## Appendix: Displaced atoms from a 300 eV carbon recoil in a diamond model

### Problem

A carbon atom in a carbon target receives the kinetic energy $T$ = 300 eV. The target is a model of diamond with an assumed displacement threshold $E_d$ = 40 eV. The following premises define the model.

1. All atoms have the same mass. They collide in pairs as smooth, elastic hard spheres, and the struck atom is initially at rest. Impact parameters are distributed uniformly over the collision cross-section, so crystal directions play no part.
2. Electrons take up no energy.
3. A struck atom that receives $E>E_d$ leaves its site with kinetic energy $E$; no binding energy is subtracted. If $E<E_d$, it stays, and $E$ becomes heat.
4. If the struck atom leaves and the incoming atom retains less than $E_d$, the incoming atom fills the vacated site. If the struck atom stays, the incoming atom moves on and, once it has too little energy to displace others, comes to rest off a lattice site.
5. Moving atoms meet undamaged material, different branches of a cascade develop independently, and no displaced atom returns to a vacancy except by the replacement in premise 4.

Let $N$ be the number of atoms off their sites at the end, the primary recoil included. Its mean is $\nu(T)$ and its variance is $V(T)$.

**(a)** Derive $\nu(T)$ and evaluate it for the 300 eV recoil and for a second recoil of 60 eV.

**(b)** Divide the mean for the 300 eV recoil into contributions from the possible outcomes of its first collision.

**(c)** Find the standard deviation of $N$ for the 300 eV recoil, and the mean and standard deviation of the total for 100 such recoils whose cascades share no atoms.

### Solution

#### (a) Mean number of displaced atoms

**Energy transfer.** Let $D$ be the sphere diameter, $b$ the impact parameter and $\varphi$ the angle between the incoming velocity and the line of centres at contact. Then $\sin\varphi=b/D$. Two equal masses exchange their velocity components along the line of centres, so the struck atom receives

$$E=T\cos^2\varphi=T\left(1-\frac{b^2}{D^2}\right).$$

The probability of an impact parameter between $b$ and $b+db$ is $2b\,db/D^2$. Since $|dE|=2Tb\,db/D^2$, the probability density of the transfer is

$$p(E)=\frac{1}{T},\qquad 0<E<T.$$

The diameter has cancelled.

**Low energies.** For $T<E_d$ the primary atom stays on its site, and $\nu=0$. For $E_d<T<2E_d$ the energies $E$ and $T-E$ cannot both exceed $E_d$. A collision therefore either leaves the struck atom on its site or replaces one moving atom by another. The number of displaced atoms remains one, so $N=1$ and $\nu=1$.

**High energies.** For $T>2E_d$ at least one of $E$ and $T-E$ exceeds $E_d$. If the other is below $E_d$, it belongs either to a struck atom that stays or to an incoming atom that fills the vacated site. In both cases that branch contributes zero. If both energies exceed $E_d$, both branches contribute. Averaging over the first collision gives

$$\nu(T)=\frac1T\int_0^T\left[\nu(E)+\nu(T-E)\right]dE=\frac2T\int_0^T\nu(E)\,dE .$$

The two terms have equal integrals, as the substitution $E\to T-E$ shows. Inserting the low-energy values and multiplying by $T$ yields

$$T\nu(T)=2E_d+2\int_{2E_d}^{T}\nu(E)\,dE .$$

Differentiation gives $T\,d\nu/dT=\nu$, hence $\nu=CT$. The integral equation itself requires $\nu\to1$ as $T\to2E_d$ from above, so $C=1/(2E_d)$. The result is

$$\nu(T)=\begin{cases}0,&T<E_d\\[2pt]1,&E_d<T<2E_d\\[2pt]\dfrac{T}{2E_d},&T>2E_d.\end{cases}$$

**Values.** The first recoil lies above $2E_d$ = 80 eV. Therefore

$\nu$ = 300 eV / (2 × 40 eV) = 3.75.

This is a mean over many recoils; each single cascade has an integer $N$. The initial energy per displaced atom, $T/\nu$, is 80 eV, which is $2E_d$.

The second recoil, with 60 eV, lies between $E_d$ and $2E_d$. It gives $\nu=1$, whereas the linear expression $T/(2E_d)$ would give 0.750.

The flat part of the model mean ends at $2E_d$, where it meets the linear expression $T/(2E_d)$. Both are plotted against the recoil energy from the threshold upwards, with $E_d$ fixed at 40 eV. Between $E_d$ and $2E_d$ the linear expression lies below the model mean, and above $2E_d$ the two coincide.

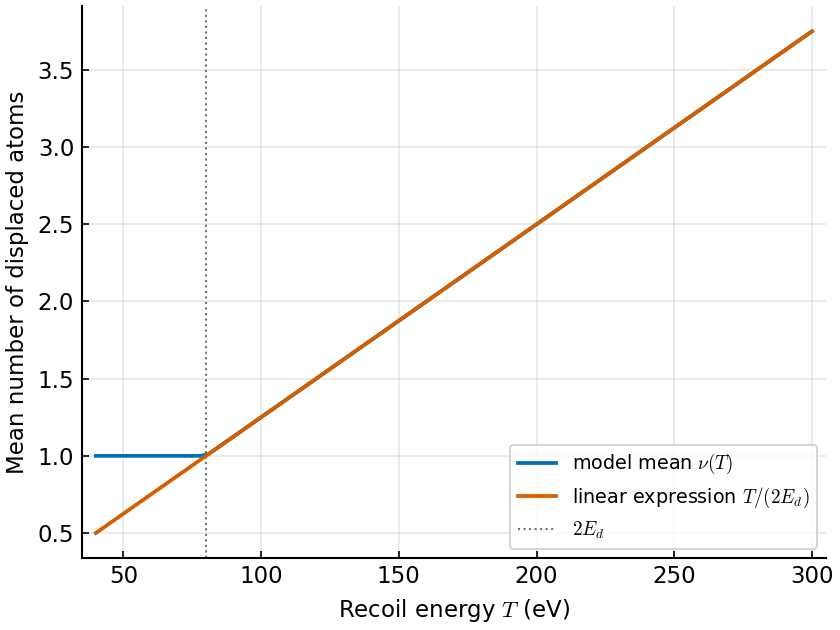

#### (b) Contributions of the first collision

Because $p(E)=1/T$, the probability that both atoms have more than $E_d$ after the first collision is

$$P_2=\frac{T-2E_d}{T}.$$

Its value is (300 eV − 2 × 40 eV) / 300 eV = 0.733.

If $E<E_d$, the primary atom continues with $T-E$. For $T>3E_d$, which holds here, this energy is above $2E_d$ throughout the interval. The contribution to the mean is

$$\nu_1=\frac1T\int_0^{E_d}\frac{T-E}{2E_d}\,dE=\frac{T-E_d/2}{2T}.$$

The replacement interval $T-E_d<E<T$ contributes the same amount by symmetry. The remaining interval contributes

$$\nu_2=\frac2T\int_{E_d}^{T-E_d}\nu(E)\,dE
=\frac2T\left[E_d+\frac{(T-E_d)^2-4E_d^2}{4E_d}\right].$$

| First collision | Probability | Contribution to $\nu$ |
|---|---:|---:|
| Struck atom stays | 0.133 | 0.467 |
| Replacement | 0.133 | 0.467 |
| Both atoms continue above $E_d$ | 0.733 | 2.82 |
| Sum | 1 | 3.75 |

The sum reproduces the mean from part (a).

#### (c) Spread of the number

**Equation for the variance.** Use the dimensionless energies $t=T/E_d$ and $y=E/E_d$, and write $\nu$ and $V$ as functions of them. For a given first transfer, the two branches are independent and their variances add. The conditional mean differs from the overall mean by

$$\delta(y,t)=\nu(y)+\nu(t-y)-\nu(t).$$

The law of total variance therefore gives, for $t>2$,

$$tV(t)=2\int_2^t V(y)\,dy+S(t),\qquad S(t)=\int_0^t\delta^2\,dy .$$

The lower limit is 2 because $N$ is fixed, and $V=0$, below $2E_d$.

**Source term.** The function $\delta$ is symmetric about $y=t/2$. For $y<t/2$ and $t>2$ its values are as follows.

| Range of $y$ | Range of $t-y$ | $\delta$ |
|---|---|---|
| $y<1$ | $1<t-y<2$ | $1-t/2$ |
| $y<1$ | $t-y>2$ | $-y/2$ |
| $1<y<2$ | $1<t-y<2$ | $2-t/2$ |
| $1<y<2$ | $t-y>2$ | $1-y/2$ |
| $y>2$ | $t-y>2$ | $0$ |

For $2\le t\le3$, integration over both halves gives

$$S=2\int_0^{t-2}\frac{y^2}{4}dy+2(3-t)\left(1-\frac t2\right)^2+(t-2)\left(2-\frac t2\right)^2
=2t-\frac{10}{3}-\frac{t^3}{12}.$$

For $3\le t\le4$ it gives

$$S=2\int_0^1\frac{y^2}{4}dy+2\int_1^{t-2}\left(1-\frac y2\right)^2dy+(4-t)\left(2-\frac t2\right)^2
=\frac13+\frac{(4-t)^3}{12}.$$

For $t\ge4$ the intervals $0<y<1$ and $1<y<2$ each contribute $1/12$, and so do their mirror images. Thus $S=1/3$.

**Integration.** Define $W(t)=\int_2^tV(y)\,dy$. Then $tW'-2W=S$, or

$$\frac{d}{dt}\left(\frac{W}{t^2}\right)=\frac{S}{t^3},\qquad W(2)=0.$$

Since $V=(2W+S)/t$, the solution is

$$V(t)=2t\int_2^t\frac{S(s)}{s^3}\,ds+\frac{S(t)}{t}.$$

For $t\ge4$ the integral has three parts:

$$\int_2^3\frac{S}{s^3}ds=\frac1{54},\qquad
\int_3^4\frac{S}{s^3}ds=\ln\frac43-\frac{241}{864},\qquad
\int_4^t\frac{S}{s^3}ds=\frac1{96}-\frac1{6t^2}.$$

The last term of the third part, multiplied by $2t$, cancels $S/t=1/(3t)$. The constants add to $-1/4$, so

$$V(t)=2t\left(\ln\frac43-\frac14\right).$$

With $\nu=t/2$ this becomes

$$V(T)=\left(4\ln\frac43-1\right)\nu(T),\qquad T\ge4E_d .$$

**Values.** Here $4E_d$ = 160 eV, which is below 300 eV, so the formula applies. The factor in brackets is 0.151. It follows that

$V$ = 0.151 × 3.75 = 0.565,

and the standard deviation for one recoil is $\sqrt V$ = 0.752 displaced atoms.

For $M$ = 100 independent recoils, means and variances add. The mean total is

$M\nu$ = 100 × 3.75 = 375 displaced atoms,

and its standard deviation is $\sqrt{MV}$ = 7.52 displaced atoms. The relative standard deviation falls from 20.0 % for one recoil to 2.00 % for the total, a reduction by the factor $\sqrt M$.

### Results

In the model with the assumed threshold of 40 eV, a 300 eV carbon recoil displaces 3.75 atoms on average, itself included, with a standard deviation of 0.752. A 60 eV recoil displaces one atom. For 100 separate cascades of 300 eV, the total is 375 atoms on average, with a standard deviation of 7.52.